The Scott term of the Bohr atom

Premises and conventions

Hartree atomic units are used (ħ = mₑ = e = 4πε₀ = 1), so energies are in hartree and lengths in bohr.

1. The Bohr atom consists of N nonrelativistic electrons of spin 1/2 in the potential −Z/r of a fixed point nucleus. The electrons obey the Pauli principle and do not interact. The one-electron bound states have the hydrogenic energies εₙ = −Z²/(2n²), n = 1, 2, … Shell n contains the angular momenta l = 0, …, n − 1, each with 2(2l + 1) states, which makes 2n² states in all. The ground-state energy is called E.

2. The Thomas–Fermi energy E_TF of the same system is defined by giving classical phase space two states per volume (2π)³ and filling the region of lowest energy until it holds N electrons. It contains no electron repulsion.

3. The abbreviations

y = [(3/2)N]^(1/3),  R = 2y²/Z

are used throughout. The symbol O refers to y → ∞, with constants that do not depend on Z or N.

4. Screening is modelled by an added one-electron potential

W(r) = (Z/R) w(r/R),  w(t) = w₀ + w₁t + w₂t² + …,

where w is a fixed polynomial of any degree. This potential is finite at the nucleus and has the magnitude and length scale of the potential of a charge of order Z spread over the radius R. It is treated in first-order perturbation theory, for closed shells. The first-order changes of E and E_TF are called ΔE and ΔE_TF.

Statement

(a) If the occupied shells are all closed,

E = −Z² [y − 1/2 + 1/(12y) − η],  0 < η < 1/[3y²(12y)³].  (1)

(b) If the outermost shell is filled to the fraction f,

E = −Z² [y − 1/2 + (1/12 − f(1 − f))/y + O(y⁻²)].  (2)

The first two terms do not depend on f. The coefficient 1/12 of the third term in (1) belongs to closed shells.

(c) The first term is the Thomas–Fermi energy, E_TF = −Z²y, and R is the radius of the Thomas–Fermi atom. Hence

E = E_TF + Z²/2 + O(Z²/y).  (3)

The term +Z²/2 is the Scott term. For N = Z, equation (3) reads E = −(3/2)^(1/3) Z^(7/3) + Z²/2 + O(Z^(5/3)).

(d) The Scott term comes from the innermost states. Let the energy of each state be weighted by exp(−ν²/λ²), where ν labels the energy through ε = −Z²/(2ν²) and λ > 0 is fixed. The weighted quantum energy S and the weighted phase-space energy S_TF, both taken over all bound states, differ by

S − S_TF = (Z²/2)[1 − d(λ)],  d(λ) = 2√π λ Σ_(m≥1) exp(−π²m²λ²).  (4)

The function d decreases for λ ≥ 1 and tends to zero. It does not depend on N.

(e) The Scott term survives the screening of premise 4. Although ΔE_TF is of order Z²y, like E_TF itself,

E + ΔE = E_TF + ΔE_TF + Z²/2 + O(Z²/y).  (5)

Proof

Step 1. Filling the shells

By premise 1 the ground state is obtained by occupying the N lowest one-electron states. A full shell contributes 2n²εₙ = −Z², whatever the value of n. Let the shells n = 1, …, K be full and let shell K + 1 be filled to the fraction f, with 0 ≤ f < 1. Summing the squares and the shell energies gives

N = (2/3)(K + 1/2)K(K + 1) + 2(K + 1)² f,  E = −Z²(K + f).  (6)

To express E through N, introduce

x = K + f + 1/2,  P(x) = x³ − x/4,

so that

E = −Z²(x − 1/2).  (7)

The first of equations (6), multiplied by 3/2, is

y³ = K³ + (3/2)K² + K/2 + 3(K + 1)² f,

while P(x) = (K + f)³ + (3/2)(K + f)² + (K + f)/2. The difference of these two expressions is f(1 − f)[3(K + 1/2) + f + 1]. With the abbreviation a = f(1 − f) and with K = x − f − 1/2, this becomes

y³ = x³ − x/4 + a(3x + 1 − 2f).  (8)

The shift by 1/2 in the definition of x has removed the quadratic term from (8). The next two steps show that x − y consequently tends to zero, which leaves the 1/2 in (7) as the constant term of the expansion.

Step 2. Closed shells

For f = 0, equation (8) is P(x) = y³, with x ≥ 3/2. Take the trial value x₀ = y + 1/(12y). Expanding the cube gives

x₀³ = y³ + (1/4)[y + 1/(12y)] + 1/(12y)³.

The middle term is x₀/4, so

P(x₀) − P(x) = 1/(12y)³.

Both x and x₀ exceed 1, and P increases there. Therefore η = x₀ − x is positive. By the mean value theorem,

η = 1/[(12y)³ P′(ξ)],  P′(ξ) = 3ξ² − 1/4,

for some ξ between x and x₀. To bound P′ from below, use Bernoulli's inequality (1 − u)^(2/3) ≤ 1 − (2/3)u, valid for 0 ≤ u ≤ 1:

y² = x² [1 − 1/(4x²)]^(2/3) ≤ x² − 1/6.

It follows that P′(ξ) > 3x² − 1/4 > 3y², and so η < 1/[3y²(12y)³]. Inserting x = y + 1/(12y) − η into (7) proves (1).

Step 3. Open shells

For general f, write (8) as

(y − x)(y² + xy + x²) = (3a − 1/4)x + a(1 − 2f).

Since 0 ≤ a ≤ 1/4, the right side is O(x) uniformly in f. The second factor on the left exceeds x², so y − x = O(1/x). Hence x = y + O(1/y), and the second factor equals 3y² + O(1). Dividing by it gives

x = y + (1/12 − a)/y + O(y⁻²).  (9)

With (7) this proves (2). As a shell fills, the coefficient of 1/y moves from 1/12 at f = 0 to −1/6 at f = 1/2 and back. The shell structure thus enters the energy at the order Z²/y, one power of y below the Scott term.

Step 4. The Thomas–Fermi energy

Consider the phase-space region with energy below −Z²/(2ν²). It extends to the radius r_ν = 2ν²/Z. At a smaller radius r it contains the momenta up to

p(r) = [2Z(1/r − 1/r_ν)]^(1/2).

By premise 2 the number of states per unit volume is 2(4π/3)p³/(2π)³ = p³/(3π²). Integrating over space with r = r_ν t gives the number of states in the region:

G(ν) = (4/(3π)) (2Z r_ν)^(3/2) ∫₀¹ t^(1/2) (1 − t)^(3/2) dt.

The integral is the beta function B(3/2, 5/2) = π/16, and (2Z r_ν)^(3/2) = 8ν³. Therefore

G(ν) = 2ν³/3,  dG = 2ν² dν.  (10)

The condition G = N places the Fermi level at ν = y, and the filled region has the radius 2y²/Z = R. The states between ν and ν + dν carry the energy

−[Z²/(2ν²)] · 2ν² dν = −Z² dν.  (11)

Integration from 0 to y gives E_TF = −Z²y. Subtracting this from (7) yields

E − E_TF = Z²/2 − Z²(x − y).  (12)

By (9) the last term is O(Z²/y), which proves (c).

Step 5. Where the Scott term arises

For closed shells, the two terms of (12) belong to two different parts of phase space. Assign to shell n the cell n − 1/2 < ν < n + 1/2. By (11) this cell has the energy −Z², equal to that of the shell. The K cells together cover 1/2 < ν < x, whereas the Thomas–Fermi filling covers 0 < ν < y. The mismatch at the outer end gives the term −Z²(x − y).

At the inner end the Thomas–Fermi filling includes the core 0 < ν < 1/2, to which no shell is assigned. The core holds G(1/2) = 1/12 of a state, lies within r < 1/(2Z), and consists of energies below −2Z², beneath the lowest quantum level. By (11) its energy is −Z²/2. Removing it raises the energy by the Scott term.

The same conclusion follows without a division into cells. With the smooth weight of statement (d), the shell energies and (11) give

S = −Z² Σ_(n≥1) exp(−n²/λ²),

S_TF = −Z² ∫₀^∞ exp(−ν²/λ²) dν = −Z² √π λ/2.

Poisson's summation formula, applied to the Gaussian, states that

Σₙ exp(−n²/λ²) = √π λ Σₘ exp(−π²m²λ²),

where both sums run over all integers. Separating the terms n = 0 and m = 0 and halving gives

Σ_(n≥1) exp(−n²/λ²) = √π λ/2 − 1/2 + √π λ Σ_(m≥1) exp(−π²m²λ²).

Multiplication by −Z² proves (4). The first term on the right reproduces S_TF. The second, which is present because the spectrum has no level n = 0, is the Scott term. Each summand λ exp(−π²m²λ²) of d decreases for λ ≥ 1, and their sum tends to zero as λ grows.

As the width λ of the weight grows, the plotted phase-space binding −S_TF/Z² rises linearly from the start, whereas the quantum binding −S/Z² stays near zero until the weight reaches the first shell and then runs parallel to it. Their difference, which like both curves is independent of Z and N, levels off at the Scott value 1/2. At λ = 1, where the first shell still supplies 95.2 % of S, it already falls short of that value by only the fraction d = 1.83 × 10⁻⁴.

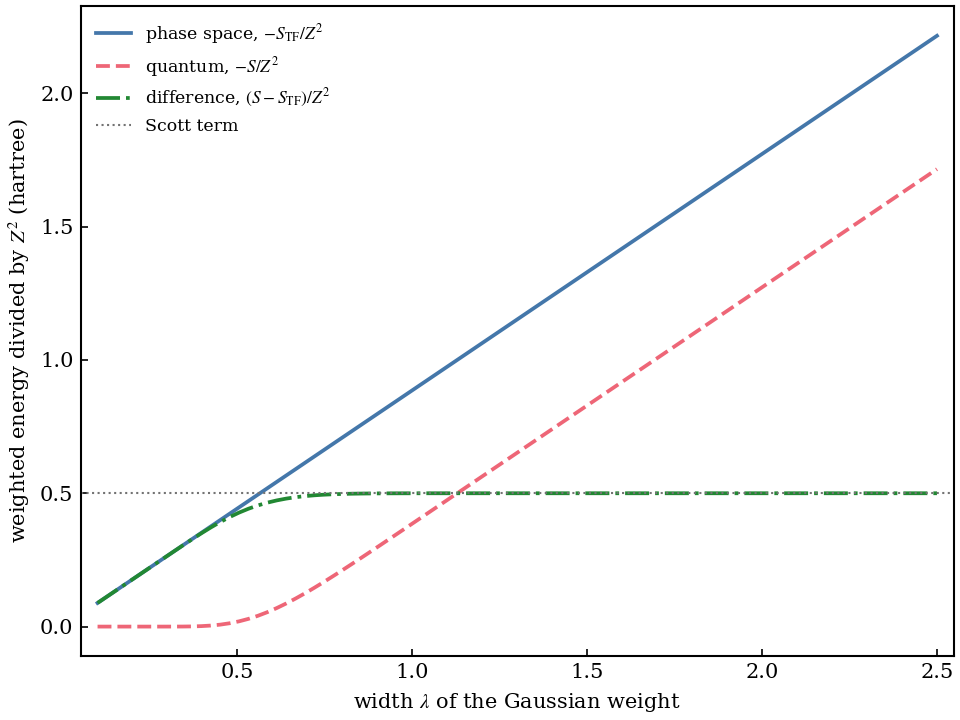

At fixed λ, the states above the Fermi level contribute to S/Z² and S_TF/Z² amounts that fall faster than 1/y. The occupied states taken with the complementary weight 1 − exp(−ν²/λ²) therefore contribute to E − E_TF, by (3) and (4), the amount

Z² [d(λ)/2 + O(1/y)].

Up to the fraction d(λ), the Scott term is thus produced by the states that the Gaussian selects, those with ν of order λ or less. The states with ν ≤ λ lie classically within r ≤ 2λ²/Z. This radius is the fraction (λ/y)² of R, and that fraction vanishes as N grows.

Step 6. Screening expressed through radial moments

For closed shells the ground state is a nondegenerate Slater determinant, so ΔE is the sum of the expectation values of W over the occupied states. In the Thomas–Fermi description the filled region minimises the energy at fixed N. Its deformation has no first-order effect, so ΔE_TF is the integral of W over the unperturbed filled region.

Put s = Zr. Let M_k be the sum of ⟨s^k⟩ over the occupied states, and let M_k^TF be the integral of s^k over the filled states in phase space. Since Z/R = Z²/(2y²) and r/R = s/(2y²),

ΔE = [Z²/(2y²)] Σ_k w_k M_k/(2y²)^k,  (13)

and ΔE_TF is the same expression with M_k^TF. The two sets of moments now have to be compared.

Write L = l + 1/2. For hydrogenic states and integers k ≥ 0, Kramers' relation is

(k + 1)⟨s^k⟩/n² = (2k + 1)⟨s^(k−1)⟩ − k(L² − k²/4)⟨s^(k−2)⟩.  (14)

Starting from ⟨s⁰⟩ = 1, the cases k = 0, 1, 2 give

⟨1/s⟩ = 1/n²,  ⟨s⟩ = (3n² − L² + 1/4)/2,  ⟨s²⟩ = n²(5n² − 3L² + 7/4)/2.  (15)

Now take a classical orbit with energy label ν and angular momentum L. In the scaled time τ = Z² × time, the radial velocity v = ds/dτ obeys

v² = 2[1/s − 1/(2ν²)] − L²/s²,  dv/dτ = L²/s³ − 1/s².

It follows that

d(s^(k+1) v)/dτ = −(k + 1)s^k/ν² + (2k + 1)s^(k−1) − kL² s^(k−2).

The left side averages to zero over a period. The time averages C_k(ν, L) of s^k therefore satisfy

(k + 1)C_k/ν² = (2k + 1)C_(k−1) − kL² C_(k−2).  (16)

This is (14) without the term k²/4. It gives C₋₁ = 1/ν², C₀ = 1 and C₁ = (3ν² − L²)/2. By induction on k, for k ≥ 0 the average C_k is a homogeneous polynomial of degree 2k in ν and L. The extra term in (14) contributes to ⟨s^k⟩ a multiple of n²⟨s^(k−2)⟩, whose degree is 2k − 2. The same induction then shows that

⟨s^k⟩ = C_k(n, L) + (a polynomial in n and L of degree at most 2k − 2).  (17)

Step 7. Comparing sums with integrals

In the action–angle variables of the Kepler problem, the actions can be taken as ν, L and L_z, with |L_z| ≤ L ≤ ν, and each angle spans 2π. There are then two states per unit volume of action space, and integration over L_z gives the number of states 4L dL dν. The average of s^k over the angles is its time average. By homogeneity,

∫₀^ν 4L C_k(ν, L) dL = c_k ν^(2k+2)

with a positive constant c_k, and so

M_k^TF = c_k y^(2k+3)/(2k + 3).  (18)

Inserted into (13), every power k gives a term proportional to Z²y. A relative difference of order 1/y between M_k and M_k^TF would therefore alter the Z² term of the energy.

The quantum moment is the sum of 4L⟨s^k⟩ over L = 1/2, 3/2, …, n − 1/2 and over n = 1, …, K, since 2(2l + 1) = 4L. Both sums are midpoint rules with unit cells. On such a cell, the midpoint value of a function differs from its integral by at most 1/24 of the largest magnitude of its second derivative.

In the sum over L there are n cells, covering 0 < L < n. The second derivative of 4L C_k with respect to L is O(n^(2k−1)), so the total error is O(n^(2k)). The lower polynomial in (17) also contributes O(n^(2k)). Shell n thus gives c_k n^(2k+2) + O(n^(2k)).

In the sum over n the cells cover 1/2 < ν < x, and the same estimate gives

M_k = c_k [x^(2k+3) − (1/2)^(2k+3)]/(2k + 3) + O(x^(2k+1)).

For k ≥ 0 the constant from the lower limit, which represents the missing core, is absorbed in the error term. By (9), x = y[1 + O(y⁻²)]. Comparison with (18) gives

M_k = M_k^TF [1 + O(y⁻²)],  k ≥ 0.  (19)

There is no relative term of order 1/y. The sum in (13) is finite, so ΔE − ΔE_TF = O(Z²/y). Adding this to (3) proves (5).

Equation (5) does not extend to a Coulomb perturbation δ/r with δ proportional to Z. For this perturbation the relevant moments are M₋₁ = 2x − 1 and M₋₁^TF = 2y, by (15) and C₋₁ = 1/ν². In that case

ΔE − ΔE_TF = 2δZ(K − y) = −δZ [1 + O(1/y)],

and −δZ is the first-order change of (Z − δ)²/2. The Scott term responds to a change in the strength of the Coulomb singularity, while a polynomial screening potential leaves it unchanged at first order.

Step 8. A quadratic screening profile

For w of degree two the moments can be given in closed form. Summing (15) over L with the weight 4L gives, for shell n, the values n²(5n² + 1)/2 for s and n⁴(7n² + 5)/2 for s². Their sums up to n = K are

M₁ = x[K(K + 1)]²/2,  M₂ = x[K(K + 1)]³/2,

with x = K + 1/2. Indeed, both expressions vanish at K = 0, and their differences between K = n and K = n − 1 are the shell values. Since y³ = P(x) = xK(K + 1), they can be written as

M₁ = y⁶/(2x),  M₂ = y⁹/(2x²).

The leading coefficients of the shell values are c₁ = 5/2 and c₂ = 7/2, so (18) gives M₁^TF = y⁵/2 and M₂^TF = y⁷/2. In both descriptions M₀ = N = 2y³/3. Equation (13) becomes

ΔE = Z²y [w₀/3 + (w₁/8)(y/x) + (w₂/16)(y/x)²],

ΔE_TF = Z²y [w₀/3 + w₁/8 + w₂/16].  (20)

By Step 2, y/x = 1 − 1/(12y²) + O(y⁻⁴), and therefore

ΔE − ΔE_TF = −(Z²/8)(w₁ + w₂)/(12y) + O(Z²/y³),  (21)

which is an explicit case of (5).

Numerical illustration: the Bohr atom of neodymium

Take Z = 60 and N = 60. The values below are those of the model defined by premises 1 to 4. The shells n = 1 to 4, with 2n² states each, together hold N electrons, so they are closed, with K = 4, f = 0 and x = 4.5. By (6),

E = −Z²K = −14400 hartree.

Here y = 4.48140, and the Thomas–Fermi radius is R = 0.669 bohr. The terms of (1), in hartree, are as follows.

Thomas–Fermi term: −Z²y = −16133.06
Scott term: +Z²/2 = +1800.00, running sum −14333.06
Third term: −Z²/(12y) = −66.94, running sum −14400.00

The Thomas–Fermi term overestimates the binding by 12.0 %. With the Scott term added, the binding is underestimated by 0.465 %. The three-term sum lies below E by Z²η = 3.826 × 10⁻⁴ hartree, within the bound of 3.842 × 10⁻⁴ hartree given by (1).

For the weight with λ = 1, the first shell supplies 95.2 % of S, and the radius 2λ²/Z is 0.0333 bohr. The weighted energies are S = −1390.75 hartree and S_TF = −3190.42 hartree. Their difference, 1799.67 hartree, is the Scott term apart from the fraction d = 1.83 × 10⁻⁴.

For the screening, take the assumed coefficients w₀ = 1, w₁ = −2 and w₂ = 1, that is, w(t) = (1 − t)². Equations (20) give ΔE = 2361.09 hartree and ΔE_TF = 2352.74 hartree. Their difference is 8.35 hartree, of which the leading term of (21) gives 8.37 hartree. Each first-order shift is larger than the Scott term of 1800 hartree, yet the screening changes the gap between the quantum and Thomas–Fermi energies by less than one percent of that term.